# Flat passband against insertion loss in a single-mode imaging demultiplexer

I want an upper bound on the transmission that one output of an imaging demultiplexer can hold across a passband of prescribed width, whatever the shape of the image. The idea is to fix the area under the transmission curve first and then spread it over the band.

## Premises and conventions

1. The light stays in one slab mode, and its field along the output plane is a scalar function of one lateral coordinate $x$. Fields are scaled so that $\int|\text{field}|^2dx$ is power. All integrals without limits run over the real line.
2. At the centre wavelength $\lambda_0$ of the channel the image is $u(x)$, square-integrable, possibly complex, with $\int|u|^2dx=1$.
3. A change of wavelength translates the image without changing its shape. Up to a phase independent of $x$, the image is $u(x-s)$ with $s=\sigma(\lambda-\lambda_0)$, where $\sigma\neq0$ is the constant linear dispersion.
4. The output accepts one mode, fixed over the band, with field radius $w$ (the $1/e$ half-width of the field):
$$g(x)=\left(\frac{2}{\pi w^2}\right)^{1/4}e^{-x^2/w^2},\qquad \int g^2dx=1 .$$
5. The coupled power fraction is the squared modulus of the overlap:
$$T(s)=|A(s)|^2,\qquad A(s)=\int g(x)\,u(x-s)\,dx .$$

The Cauchy–Schwarz inequality gives $T(s)\le1$ at once. That limit says nothing about bandwidth, so I need a second one.

## What "flat" can mean

I first check whether $T$ can be strictly constant on an interval. Shifting the integration variable gives $A(s)=\int g(x+s)u(x)\,dx$. The Gaussian $g(x+s)$ is entire in $s$ and, for $s$ in any bounded region of the complex plane, is dominated by a square-integrable function of $x$. Hence $A$ extends to an entire function, and so does $T(s)=A(s)\,\overline{A(\bar s)}$.

If $T$ were constant on an interval, it would therefore be constant on the whole line. The next section shows that $\int T\,ds$ is finite, so that constant would be zero. A strictly constant, nonzero passband is thus excluded by the premises.

I therefore describe a passband by its guaranteed level. For a closed interval $J$ of spatial width $B>0$, I set
$$T_B=\min_{s\in J}T(s).$$
The minimum exists because $T$ is continuous. Any ripple above $T_B$ is allowed.

## Area under the transmission curve

I use the Fourier convention
$$G(k)=\int g(x)e^{-ikx}dx,\qquad U(k)=\int u(x)e^{-ikx}dx,$$
with $U$ understood in the Plancherel sense. Then $\int|U|^2dk=2\pi$. The shifted image $u(x-s)$ has the transform $e^{-iks}U(k)$, so Parseval's theorem turns the overlap into
$$A(s)=\frac1{2\pi}\int G^*(k)\,U(k)\,e^{-iks}\,dk .$$

Since $G$ is bounded and square-integrable, the product $G^*U$ is both integrable and square-integrable. Plancherel's theorem, applied now to $A$ as a function of $s$, gives
$$\int T(s)\,ds=2\pi\int\left|\frac{G^*(k)U(k)}{2\pi}\right|^2dk=\frac1{2\pi}\int|G(k)|^2|U(k)|^2dk. \tag{1}$$

The phase of $U$ has dropped out: the area depends on the image through its power spectrum alone.

For the Gaussian mode I complete the square,
$$-\frac{x^2}{w^2}-ikx=-\frac{1}{w^2}\left(x+\frac{ikw^2}{2}\right)^2-\frac{k^2w^2}{4}.$$
The remaining Gaussian integral is $\sqrt\pi\,w$, because the contour can be shifted back to the real axis. Therefore
$$G(k)=\left(\frac{2}{\pi w^2}\right)^{1/4}\sqrt\pi\,w\,e^{-k^2w^2/4}=(2\pi)^{1/4}\sqrt w\,e^{-k^2w^2/4},$$
$$|G(k)|^2=\sqrt{2\pi}\,w\,e^{-k^2w^2/2}. \tag{2}$$

The maximum of $|G|^2$ is $\sqrt{2\pi}\,w$, at $k=0$. Inserting (2) in (1) and using $\int|U|^2dk=2\pi$, I get
$$\sqrt{2\pi}\,w-\int T\,ds=\frac{\sqrt{2\pi}\,w}{2\pi}\int\left(1-e^{-k^2w^2/2}\right)|U(k)|^2dk>0 .$$
The inequality is strict because the bracket is positive except at $k=0$, while $|U|^2$ has nonzero total weight. Thus
$$\boxed{\int T(s)\,ds<\sqrt{2\pi}\,w} \tag{3}$$
for every normalised image.

## From area to passband

On $J$ the transmission is at least $T_B$, and outside $J$ it is nonnegative. Hence
$$B\,T_B\le\int_JT\,ds\le\int T\,ds<\sqrt{2\pi}\,w .$$
Together with $T\le1$ this gives
$$\boxed{T_B<\frac{\sqrt{2\pi}\,w}{B},\qquad T_B\le1.} \tag{4}$$

A wavelength band of width $\Delta\lambda$ has $B=|\sigma|\Delta\lambda$. I define the insertion loss at the worst point of the band, in decibels, as $L_B=-10\log_{10}T_B$. Then
$$L_B>10\log_{10}\frac{|\sigma|\,\Delta\lambda}{\sqrt{2\pi}\,w}. \tag{5}$$
The right side is positive when $\Delta\lambda>\sqrt{2\pi}\,w/|\sigma|$. Beyond that width, a lossless grating still leaves a nonzero minimum loss.

If the grating and slab pass a fraction $\eta(\lambda)\le1$ of the input power into the image, the total transmission is $\eta T\le T$. Bounds (4) and (5) therefore hold for the total transmission too.

## Can the coefficient be lowered?

**Area.** I take a Gaussian image of field radius $v$. The overlap integral gives
$$T(s)=\frac{2wv}{w^2+v^2}\,e^{-2s^2/(w^2+v^2)},\qquad \int T\,ds=\sqrt{2\pi}\,w\,\frac{v}{\sqrt{w^2+v^2}} .$$
The area tends to $\sqrt{2\pi}\,w$ as $v\to\infty$. No smaller constant can stand in (3).

**Passband.** For (4) I take a uniform image of width $D$: $u=D^{-1/2}$ for $|x|<D/2$ and zero elsewhere. Integrating $g$ from $s-D/2$ to $s+D/2$ gives
$$T(s)=\frac{\sqrt{2\pi}\,w}{D}\,E(s)^2,\qquad E(s)=\frac12\left[\operatorname{erf}\frac{s+D/2}{w}-\operatorname{erf}\frac{s-D/2}{w}\right].$$

$E$ is even and positive. Its derivative is
$$E'(s)=\frac{1}{\sqrt\pi\,w}\left[e^{-(s+D/2)^2/w^2}-e^{-(s-D/2)^2/w^2}\right],$$
which is negative for $s>0$. On a centred band of width $B$ the minimum therefore lies at the edges $s=\pm B/2$. With a margin $m$ on each side, $D=B+2m$, I find
$$T_B=\frac{\sqrt{2\pi}\,w}{B+2m}\left[\frac{\operatorname{erf}\big((B+m)/w\big)+\operatorname{erf}(m/w)}{2}\right]^2. \tag{6}$$

Now I choose $m=\sqrt{Bw}$ and let $B/w\to\infty$. Then $m/w\to\infty$, so both error functions tend to 1, while $m/B\to0$. The ratio of (6) to $\sqrt{2\pi}\,w/B$ tends to 1. A smaller coefficient in (4) would thus fail for sufficiently wide bands.

## Numerical illustration: a silicon echelle demultiplexer

I take a model silicon echelle demultiplexer with channels spaced by 20 nm and ask for a passband 14 nm wide. The output pitch is assumed to be 6000 nm, and the field radius at each single-mode output aperture is assumed to be 1000 nm. The results belong to this model.

One channel spacing moves the image by one pitch, so
$$|\sigma|=\frac{\text{output pitch}}{\text{channel spacing}},$$
which is 300 nm of displacement per nm of wavelength. The required band has spatial width $B=$ 4200 nm.

Bound (4) gives $T_B<$ 0.597, and (5) gives $L_B>$ 2.24 dB. The bandwidth at which the right side of (5) passes through zero is 8.36 nm, which is less than the requested width.

As a trial I put a uniform image into (6) with a margin of 1200 nm on each side, hence a total image width of 6600 nm. Its guaranteed transmission is 0.346, a worst-point loss of 4.60 dB. This lies below the transmission bound, as (4) requires. For the specified dispersion, mode radius and passband, no reshaping of the image can bring the worst-point loss down to 2.24 dB.

The guaranteed transmission $T_B$ is plotted against the passband width $\Delta\lambda$, both as the upper bound (4) and as the value (6) for a uniform image, with the dispersion held at 300 nm per nm, the field radius at 1000 nm and the margin at 1200 nm on each side. The bound stays at 1 up to a width of 8.36 nm and then falls as $1/\Delta\lambda$. The uniform image stays below it over the whole range shown, and its transmission falls steadily as the band widens.

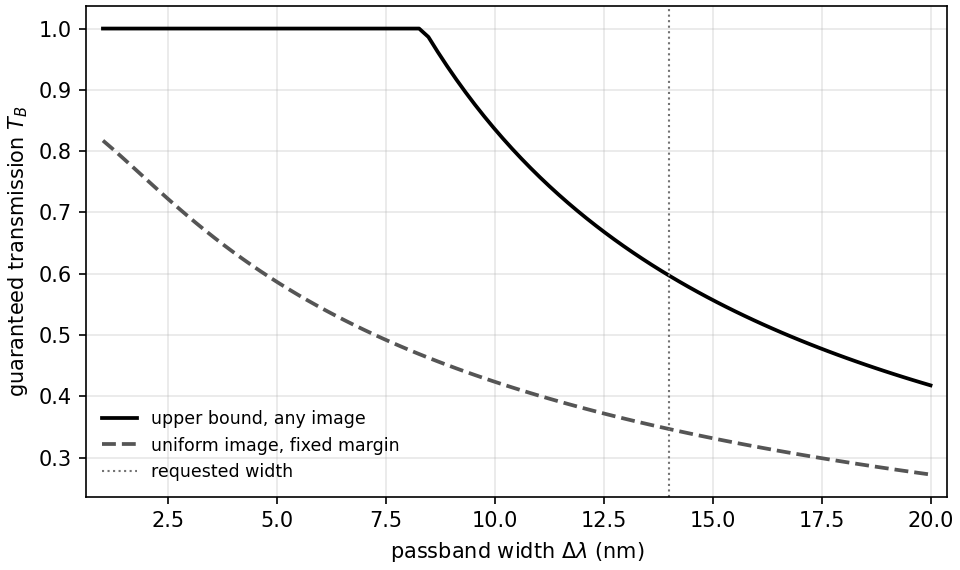

